# How large is the surface-potential variance from random charge at a silicon–dielectric interface?

**Question.** My gate stack has an SiO₂-equivalent thickness of 1 nm. Fixed charges sit at random places on the interface between the silicon and the dielectric, with a density of 10¹² cm⁻². I want the standard deviation of the potential along the interface. My attempt was to square the potential of one point charge and integrate it over the plane, but the integral diverges near the charge. How do I get a finite variance, and what does it depend on?

---

**Answer.** With the response $1/(C+\varepsilon k)$ and a short-wavelength cutoff $K$, the variance is

$$
\sigma_\phi^2=\frac{q^2N}{2\pi\varepsilon^2}\left[\ln(1+x)-\frac{x}{1+x}\right],\qquad x=\frac{\varepsilon K}{C}.
$$

Here $q>0$ is the elementary charge, $N$ the number of charges per area, $\varepsilon=\varepsilon_s+\varepsilon_{ox}$ the sum of the absolute permittivities of semiconductor and dielectric, and $C$ the total areal capacitance seen from the interface. The problems below build this result and then put in your numbers. SI units are used throughout.

**The model.** The interface is the plane $z=0$. A uniform dielectric fills $0<z<t$ and ends at a metal gate. The semiconductor is depleted for $-W<z<0$, and its bulk beyond $z=-W$ is treated as a conductor at fixed potential. The dopant charge in the depleted layer is uniform and fixed, and mobile charge there is left out. The gate voltage is constant. The symbol $\phi$ means the deviation of the potential from its laterally uniform part, so $\phi=0$ at $z=t$ and at $z=-W$.

## Problem 1: One Fourier component

The interface carries the sheet charge $\sigma_k e^{i\mathbf k\cdot\mathbf r}$, where $\mathbf r$ lies in the plane and $k=|\mathbf k|>0$. Find the potential amplitude $\phi_k$ at the interface.

**Solution.** Neither layer contains any charge that varies laterally, so $\phi$ obeys Laplace's equation in both. Write $\phi=\phi_k e^{i\mathbf k\cdot\mathbf r}f(z)$ with $f(0)=1$. Then $f''=k^2f$, and the conditions at the two conductors give

$$
f(z)=\frac{\sinh k(t-z)}{\sinh kt}\quad(0<z<t),\qquad
f(z)=\frac{\sinh k(W+z)}{\sinh kW}\quad(-W<z<0).
$$

The normal displacement is $D_z=-\varepsilon_i\,\partial\phi/\partial z$, with $\varepsilon_i$ the permittivity of the layer. Its amplitudes on the two sides of the interface are

$$
D_z(0^+)=\varepsilon_{ox}k\coth(kt)\,\phi_k,\qquad
D_z(0^-)=-\varepsilon_s k\coth(kW)\,\phi_k .
$$

Gauss's law requires $D_z(0^+)-D_z(0^-)=\sigma_k$. Hence

$$
\phi_k=\frac{\sigma_k}{S(k)},\qquad
S(k)=\varepsilon_{ox}k\coth(kt)+\varepsilon_sk\coth(kW).
$$

$S(k)$ is a capacitance per area that depends on wavelength. Since $y\coth y\to1$ for $y\to0$, its long-wavelength limit is

$$
S(0)=\frac{\varepsilon_{ox}}{t}+\frac{\varepsilon_s}{W}\equiv C .
$$

The two layers act in parallel because both connect the interface to a fixed potential.

## Problem 2: A simpler response, with bounds

Replace $S(k)$ by $C+\varepsilon k$. Show that this has the right leading behaviour at both ends of the spectrum, and bound the error it causes.

**Solution.** From the definition of the hyperbolic cotangent,

$$
y\coth y=y+h(y),\qquad h(y)=\frac{2y}{e^{2y}-1}.
$$

For $y>0$ the inequality $e^{2y}-1>2y$ gives $0<h(y)<1$. Also $h\to1$ for $y\to0$ and $h\to0$ for $y\to\infty$. Inserting this in $S$ yields

$$
S(k)=\varepsilon k+\frac{\varepsilon_{ox}}{t}h(kt)+\frac{\varepsilon_s}{W}h(kW).
$$

So $S\to C$ at long wavelengths, and $S/(\varepsilon k)\to1$ at short ones. The function $C+\varepsilon k$ shares both limits. Because $h<1$, it lies above $S$ in between:

$$
S(k)<C+\varepsilon k .
$$

A bound from the other side follows as well. Since $\tanh y<y$, we have $y\coth y>1$, and therefore $S>C$. Since $h>0$, we also have $S>\varepsilon k$. The mean of these two lower bounds gives $S>(C+\varepsilon k)/2$. With

$$
G(k)=\frac{1}{C+\varepsilon k}
$$

the two results combine to

$$
G(k)<\frac1{S(k)}<2\,G(k).
$$

From here on $G$ is the linear response. A standard deviation computed with $G$ is a lower bound for the two-conductor model, and twice that value is an upper bound, provided both use the same charges and the same cutoff.

## Problem 3: The spectrum of uncorrelated charges

Place $M=NA$ charges $q$ independently and uniformly in a square of area $A$ with periodic boundaries. Find the mean square of each Fourier amplitude of the sheet charge.

**Solution.** Define the amplitudes by $\sigma(\mathbf r)=\sum_{\mathbf k}\sigma_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$. For point charges at $\mathbf r_j$,

$$
\sigma_{\mathbf k}=\frac qA\sum_{j=1}^{M}e^{-i\mathbf k\cdot\mathbf r_j}.
$$

An allowed wave with $\mathbf k\neq0$ averages to zero over the square, so $\langle e^{-i\mathbf k\cdot\mathbf r_j}\rangle=0$. In the product of two amplitudes, the terms with two different charges factorise into such averages and vanish. The terms in which a charge meets itself remain:

$$
\langle\sigma_{\mathbf k}\sigma_{\mathbf k'}^*\rangle
=\frac{q^2}{A^2}\,M\,\delta_{\mathbf k\mathbf k'}
=\frac{q^2N}{A}\,\delta_{\mathbf k\mathbf k'}\qquad(\mathbf k,\mathbf k'\neq0).
$$

The spectrum is white: every wavelength has the same mean square amplitude, and different waves are uncorrelated.

The signs of the charges drop out. If charge $j$ is $s_jq$ with $s_j=\pm1$ chosen independently of all positions, the terms with two different charges still vanish, and $s_j^2=1$ leaves the others unchanged. $N$ then counts charges of both signs. A sheet with equal numbers of positive and negative charges has no mean charge, yet it has the same spectrum at $\mathbf k\neq0$.

## Problem 4: From the spectrum to the variance

Keep the waves with $k<K$ and write the variance of $\phi$ at a point of the interface as an integral over $k$, for $A\to\infty$.

**Solution.** The potential is $\phi(\mathbf r)=\sum G(k)\sigma_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$, summed over $0<k<K$. Since different waves are uncorrelated, their mean squares add:

$$
\sigma_\phi^2=\langle\phi^2\rangle=\frac{q^2N}{A}\sum_{0<k<K}G(k)^2 .
$$

The phase factors have cancelled, so the variance is the same at every point. The allowed wave vectors have the density $A/(2\pi)^2$ in the $\mathbf k$ plane. For $A\to\infty$ the sum becomes an integral and the area drops out:

$$
\sigma_\phi^2=q^2N\int_{k<K}\frac{d^2k}{(2\pi)^2}\,G(k)^2
=\frac{q^2N}{2\pi}\int_0^K\frac{k\,dk}{(C+\varepsilon k)^2}.
$$

The cutoff defines which potential is meant. $\phi$ is the interface potential with all structure of wave number above $K$ removed, that is, the potential resolved down to a length of order $1/K$.

## Problem 5: The closed form

Evaluate the integral.

**Solution.** Substitute $u=\varepsilon k/C$. Then $k\,dk=(C/\varepsilon)^2u\,du$ and $(C+\varepsilon k)^2=C^2(1+u)^2$, so $C$ survives in the upper limit $x=\varepsilon K/C$ alone:

$$
\int_0^K\frac{k\,dk}{(C+\varepsilon k)^2}=\frac1{\varepsilon^2}\int_0^x\frac{u\,du}{(1+u)^2}.
$$

Split the integrand as

$$
\frac{u}{(1+u)^2}=\frac1{1+u}-\frac1{(1+u)^2}.
$$

The first part integrates to $\ln(1+x)$. The second contributes $-\left[1-\dfrac1{1+x}\right]=-\dfrac{x}{1+x}$. Therefore

$$
\boxed{\;\sigma_\phi^2=V_0^2\left[\ln(1+x)-\frac{x}{1+x}\right],\qquad V_0^2=\frac{q^2N}{2\pi\varepsilon^2},\qquad x=\frac{\varepsilon K}{C}\;}
$$

$V_0$ is a voltage set by the charge density and the permittivities. The bracket is a pure number that compares the cutoff with the screening wave number $C/\varepsilon$.

## Problem 6: The two limits, and why your integral diverged

Find the variance for small and for large $x$. Then find how it changes with the cutoff.

**Solution.** *Small $x$.* Expanding both terms gives $\ln(1+x)-x/(1+x)=x^2/2+O(x^3)$. To leading order

$$
\sigma_\phi^2\to\frac{q^2NK^2}{4\pi C^2}=\left(\frac qC\right)^2\frac{N}{A_K},\qquad A_K=\frac{4\pi}{K^2}.
$$

This is the result of a patch picture. If the number of charges in a patch of area $A_K$ is Poisson distributed, its variance is $NA_K$, and the charge per area has the variance $q^2N/A_K$. Division by $C^2$ turns this into the variance of a potential. In this limit the permittivities enter through $C$ alone.

*Large $x$.* The bracket approaches $\ln x-1$, so

$$
\sigma_\phi^2\to V_0^2\left(\ln\frac{\varepsilon K}{C}-1\right),
$$

which grows without bound as $K\to\infty$. This is the divergence you met. Close to a point charge at the interface the potential is $q/(2\pi\varepsilon r)$. Its square, multiplied by $N$ and integrated over rings of area $2\pi r\,dr$, gives

$$
N\int\left(\frac{q}{2\pi\varepsilon r}\right)^2 2\pi r\,dr=V_0^2\int\frac{dr}{r}.
$$

The logarithm and its coefficient $V_0^2$ agree with the result in $k$ space. A finite variance therefore needs a stated resolution.

*Change with the cutoff.* Differentiating the boxed result gives

$$
\frac{d\sigma_\phi^2}{d\ln K}=V_0^2\left(\frac{x}{1+x}\right)^2<V_0^2 .
$$

Doubling $K$ thus adds less than $V_0^2\ln2$ to the variance, whatever the starting point.

## Problem 7: Your gate stack

Apply the result to an SiO₂-equivalent thickness of 1 nm and 10¹² charges per cm². How does the answer depend on the resolution and on the thickness, and what does it mean for the local electron density at 300 K?

**Solution.** Represent the stack by one uniform layer of thickness $t=$ 1 nm. The remaining parameters are assumptions of the model:

- relative permittivity of the dielectric layer, assumed: 4
- relative permittivity of the semiconductor, assumed: 12
- depletion width $W$, assumed: 20 nm
- resolution length $a=1/K$, assumed: 1 nm

**Step 1: capacitance.** The dielectric contributes $\varepsilon_{ox}/t=$ 0.0354 F/m², and the depleted layer contributes $\varepsilon_s/W=$ 0.00531 F/m². Their sum is $C=$ 0.0407 F/m².

**Step 2: the two parameters of the formula.** The voltage scale is $V_0=$ 45.1 mV. The screening length is $\varepsilon/C=$ 3.48 nm, so $x=$ 3.48.

**Step 3: the standard deviation.** The bracket equals 0.723, and

$$
\sigma_\phi=V_0\sqrt{\ln(1+x)-\frac{x}{1+x}}
$$

gives **$\sigma_\phi=$ 38.4 mV**.

**Step 4: resolution and response.** The table repeats the calculation for half and for twice the resolution length. The last column uses the response $1/S(k)$ of Problem 1, with the integral over $k$ done numerically.

| $a=1/K$ (nm) | $x$ | $\sigma_\phi$ from the closed form (mV) | $\sigma_\phi$ from $1/S(k)$ (mV) |
|---|---|---|---|
| 0.500 | 6.96 | 49.4 | 58.8 |
| 1 | 3.48 | 38.4 | 46.3 |
| 2 | 1.74 | 27.5 | 33.2 |

In each row the last value lies between one and two times the closed-form value, as Problem 2 requires. A finer resolution gives a larger standard deviation, because more waves are counted.

The plot below shows $\sigma_\phi$ against the resolution length for both responses, together with twice the closed-form value, at fixed $t=$ 1 nm, $W=$ 20 nm, $N=$ 10¹² cm⁻² and the permittivities above. All three curves fall as $a$ grows, and the two-conductor result stays between the two bounds, closer to the lower one.

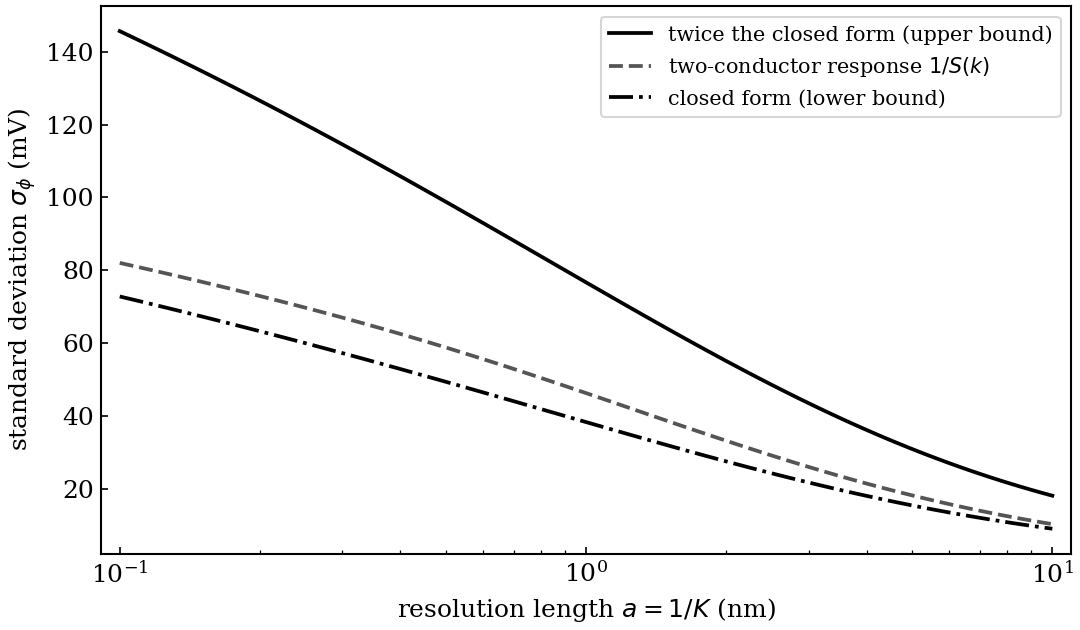

**Step 5: thickness.** The integrand $k/(C+\varepsilon k)^2$ falls as $C$ rises, so a thinner dielectric lowers the variance when everything else stays the same. Doubling the thickness to 2 nm at $a=$ 1 nm raises the closed-form value from 38.4 mV to 47.5 mV. The nearer gate screens the long waves more strongly.

**Step 6: local electron density.** Suppose the electrons at the interface follow Boltzmann statistics with a laterally uniform quasi-Fermi level, and their own charge is left out as in the model. Their density is then proportional to $e^{q\phi/k_BT}$. At 300 K the closed-form value gives $q\sigma_\phi/k_BT=$ 1.48. A place whose potential lies one standard deviation above the mean potential has an electron density 4.41 times that at a place with the mean potential.

For your stack, then, the model gives a standard deviation of 38.4 mV with the closed form and 46.3 mV with the two-conductor response, both at a resolution length of 1 nm. Both values scale as $\sqrt N$, so four times the charge density doubles them.